Dear colleague,

In a cubic perovskite the ions can feel different local fields, and the Clausius--Mossotti formula is replaced by a set of linear equations. Here is the derivation, applied to KMgF$_3$.

\textbf{Premises.} I use Gaussian units. The ions stay at their ideal cubic sites, the field varies slowly over a cell, and retardation inside the cell is ignored. Ion $i$ is a point dipole $p_i=\alpha_iE_i$ with isotropic polarisability $\alpha_i>0$, where $E_i$ is the field from all sources except the ion itself. The macroscopic field $E$ is the cell average of the microscopic field and points along $z$. With lattice constant $a$, sublattice $j$ contributes $P_j=p_j/a^3$ to the polarisation $P=\sum_jP_j$. In units of $a$ the sites are K $(0,0,0)$, Mg $(\frac12,\frac12,\frac12)$, F$_1$ $(\frac12,\frac12,0)$, F$_2$ $(\frac12,0,\frac12)$ and F$_3$ $(0,\frac12,\frac12)$. The three F ions have the same $\alpha_{\rm F}$.

\textbf{1. The field of one sublattice.} Measure lengths in $a$ and let $\varphi$ be the periodic potential of unit charges on a simple cubic lattice with a neutralising background:
\begin{equation}
\nabla^2\varphi=-4\pi\Big[\sum_{\mathbf n}\delta(\mathbf r-\mathbf n)-1\Big].
\end{equation}
A $z$-dipole is a pair of opposite charges brought together, so the backgrounds cancel and a lattice of dipoles $p$ has the potential $-p\,\partial_z\varphi$. Its field $p\,\partial_z^2\varphi$ is the derivative of a periodic function and averages to zero over the cell. The average field $E$ is therefore added separately. Restoring $a$ gives
\begin{equation}
E_i=E+\sum_jT_{ij}P_j,\qquad T_{ij}=\partial_z^2\varphi(\mathbf r_i-\mathbf r_j)\equiv\frac{4\pi}{3}+S_{ij}.
\end{equation}
For $i=j$ the ion's own term $1/r$ is first removed from $\varphi$. No transverse field arises: $\varphi$ is even and periodic in $x$ and $y$, so $\partial_x\varphi$ and $\partial_y\varphi$ vanish wherever those coordinates are $0$ or $\frac12$, as they are for every pair of sites.

Away from the charges $\nabla^2\varphi=4\pi$, and the same holds at the origin once $1/r$ is removed. Hence the three diagonal components of $S$ add to zero. At separations $(0,0,0)$ and $(\frac12,\frac12,\frac12)$ cubic symmetry makes them equal, so $S=0$. For the other separations define $u=S_z(0,0,\frac12)$ and $w=S_z(0,\frac12,\frac12)$. Permuting the axes and using the zero sum gives
\begin{equation}
S_z(\tfrac12,0,0)=-\tfrac12u,\qquad S_z(\tfrac12,\tfrac12,0)=-2w.
\end{equation}

\textbf{2. The two numbers $u$ and $w$.} Expand $\varphi$ in plane waves $e^{2\pi i(px+qy)}$ with integers $p,q$, and put $G=2\pi\sqrt{p^2+q^2}$. For $G\neq0$ the coefficient obeys $\varphi_G''-G^2\varphi_G=0$ in $0<z<1$, and its slope jumps by $-4\pi$ at each charged plane. The periodic solution is
\begin{equation}
\varphi_G(z)=\frac{2\pi}{G}\,\frac{\cosh G(z-\frac12)}{\sinh(G/2)},\qquad
\varphi_G''(\tfrac12)=\frac{2\pi G}{\sinh(G/2)}.
\end{equation}
For $G=0$ the background gives $\varphi_0''=4\pi$. Subtracting $4\pi/3$ leaves
\begin{equation}
S_z(x,y,\tfrac12)=\frac{8\pi}{3}+\sum_{(p,q)\neq(0,0)}\frac{2\pi G\,\cos2\pi(px+qy)}{\sinh(G/2)} .
\end{equation}
Setting $(x,y)=(0,0)$ gives $u$, and $(0,\frac12)$ gives $w$. The Slater factors are then
\begin{center}
\begin{tabular}{lr}
separation & $S_z$\\ \hline
$(0,0,\frac12)$ & 30.08\\
$(\frac12,0,0)$ & −15.04\\
$(\frac12,\frac12,0)$ & −8.668\\
$(0,\frac12,\frac12)$ & 4.334
\end{tabular}
\end{center}

\textbf{3. Solving the cell.} Write $k,m,f$ for $\alpha_{\rm K}/a^3$, $\alpha_{\rm Mg}/a^3$, $\alpha_{\rm F}/a^3$, and let $L=E+\frac{4\pi}{3}P$ be the Lorentz field. The equations for F$_2$ and F$_3$ differ by $(1-2wf)(P_2-P_3)=0$, so $P_2=P_3$ if $2wf\neq1$. With $D=P_1-P_2$ the system reads
\begin{align}
P_{\rm K}&=k(L-2wD),\qquad P_{\rm Mg}=m(L+uD),\\
P_1&=f(L-2wP_{\rm K}+uP_{\rm Mg}+2wP_2),\\
P_2&=f(L+wP_{\rm K}-\tfrac12uP_{\rm Mg}+wP_1-2wP_2).
\end{align}
Let $Q=P_1+2P_2$ be the total fluorine polarisation. Adding twice the last line to the one before it, and then subtracting the two lines, gives
\begin{align}
Q&=f(3L+2wD),\\
D&=f\big(-3wP_{\rm K}+\tfrac32uP_{\rm Mg}+wQ-2wD\big),
\end{align}
where $4P_2-P_1=Q-2D$ was used. Inserting $P_{\rm K}$, $P_{\rm Mg}$ and $Q$ into the second line and collecting $D$,
\begin{align}
ND&=\tfrac32fh\,L,\qquad h=um+2w(f-k),\\
N&=1+2wf-f\big(6w^2k+\tfrac32u^2m+2w^2f\big).
\end{align}
The total is $P=P_{\rm K}+P_{\rm Mg}+Q=(k+m+3f)L+hD$, so $P=XL$ with
\begin{equation}
X=k+m+3f+\frac{3fh^2}{2N}.
\end{equation}
Since $L=E+\frac{4\pi}{3}P$ and $\varepsilon=1+4\pi P/E$, this becomes
\begin{equation}
\boxed{\;\frac{\varepsilon-1}{\varepsilon+2}=\frac{4\pi}{3}\Big[k+m+3f+\frac{3fh^2}{2N}\Big]\;}
\end{equation}
Without the last term this is the simple Clausius--Mossotti formula. The terms linear in $S$ have cancelled from the sum. What remains is quadratic in $h$ and, for $N>0$, cannot be negative.

\textbf{4. Where $\varepsilon$ diverges.} Let $A$ be the diagonal matrix of the $\alpha_i/a^3$. Separating the pattern $P_2=-P_3$ and eliminating the other unknowns as above factorises the determinant of the five equations:
\begin{equation}
\det(1-AT)=(1-2wf)\,N\,\Big(1-\frac{4\pi}{3}X\Big).
\end{equation}
Multiply all polarisabilities by a common factor $\lambda$ that grows from zero, with $h\neq0$. The simple formula diverges at $\lambda_0=3/[4\pi(k+m+3f)]$. The full one diverges earlier, for the following reason. $N$ starts at 1. If it stays positive up to $\lambda_0$, the extra term makes $\frac{4\pi}{3}X>1$ there, so the value 1 was crossed before. If $N$ falls to zero at or before $\lambda_0$, then $X\to+\infty$ on the way, and 1 was again crossed before. Up to the crossing $4\pi\lambda f<1$, hence $2w\lambda f<w/2\pi<1$, and the first factor is positive too. The first zero of the determinant is thus the divergence of $\varepsilon$. It is the first root $\lambda_c$ of
\begin{equation}
N(\lambda)\Big(1-\frac{\lambda}{\lambda_0}\Big)=2\pi fh^2\lambda^3,
\end{equation}
where $N(\lambda)$ is $N$ with $k,m,f$ multiplied by $\lambda$, while $f$ and $h$ on the right keep their values at $\lambda=1$.

\textbf{5. KMgF$_3$.} The compiled room-temperature values are $a=3.9897$~\AA\ (listed by G.~Vaitheeswaran 2007) and a high-frequency dielectric constant of 1.85 (listed by R.~M.~Dubrovin 2021), which I take as $\varepsilon$ with the ions at rest. One dielectric constant cannot fix three polarisabilities, so I assume $\alpha_{\rm K}=0.8$~\AA$^3$ and $\alpha_{\rm Mg}=0.1$~\AA$^3$. The results below belong to this model.

Solving the boxed equation for the remaining unknown gives $\alpha_{\rm F}=0.8148$~\AA$^3$; the simple formula would give 0.8158~\AA$^3$. Conversely, keeping the solved polarisabilities and setting $S=0$ lowers $\varepsilon$ from 1.85 to 1.8491.

The individual fields differ more. From $P_1=(Q+2D)/3$ and $P_2=(Q-D)/3$, each divided by $f$, and from the expressions for K and Mg, the ratios $E_i/L$ are
\begin{center}
\begin{tabular}{cccc}
K & Mg & F$_1$ & F$_2$, F$_3$\\ \hline
0.9922 & 1.027 & 1.049 & 0.9793
\end{tabular}
\end{center}
Mg and the fluorines bonded to it along the field strengthen each other, while K and the other fluorines feel less than the Lorentz field. In the sum these deviations nearly compensate, which is why your dielectric constant shows so little of them.

The distance to the divergence tells the same story: all polarisabilities would have to grow by a factor $\lambda_c=4.38$, compared with $\lambda_0=4.53$ in the simple formula. In this model KMgF$_3$ is a weakly enhanced fluoride, with the sublattice structure raising $\varepsilon$ by 0.050 per cent.

The full formula and the simple one give almost the same $\varepsilon$ at $\lambda=1$, but they separate clearly as the divergence approaches, with the full curve rising first. Plotted is $\varepsilon$ against the common factor $\lambda$, which multiplies the fixed values $\alpha_{\rm K}=0.8$~\AA$^3$, $\alpha_{\rm Mg}=0.1$~\AA$^3$ and $\alpha_{\rm F}=0.8148$~\AA$^3$ at constant $a$.

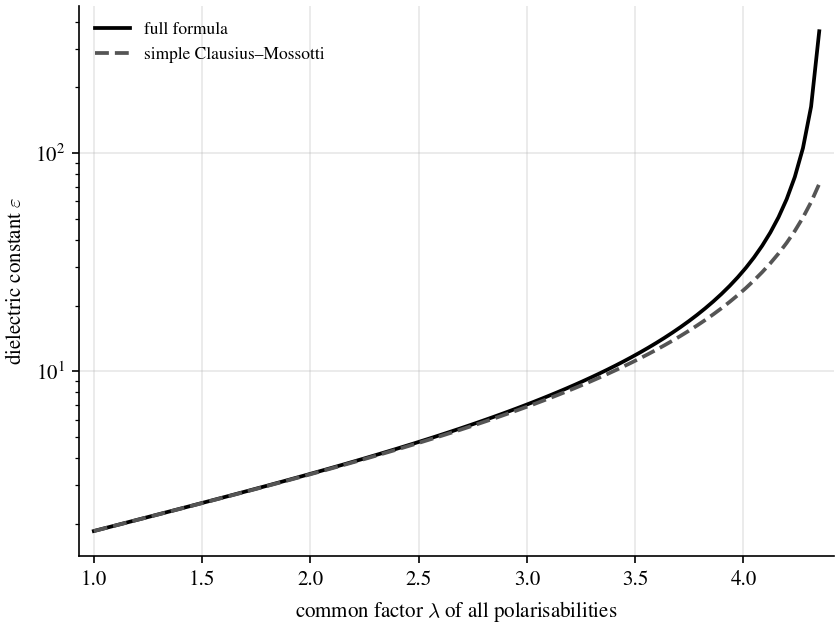

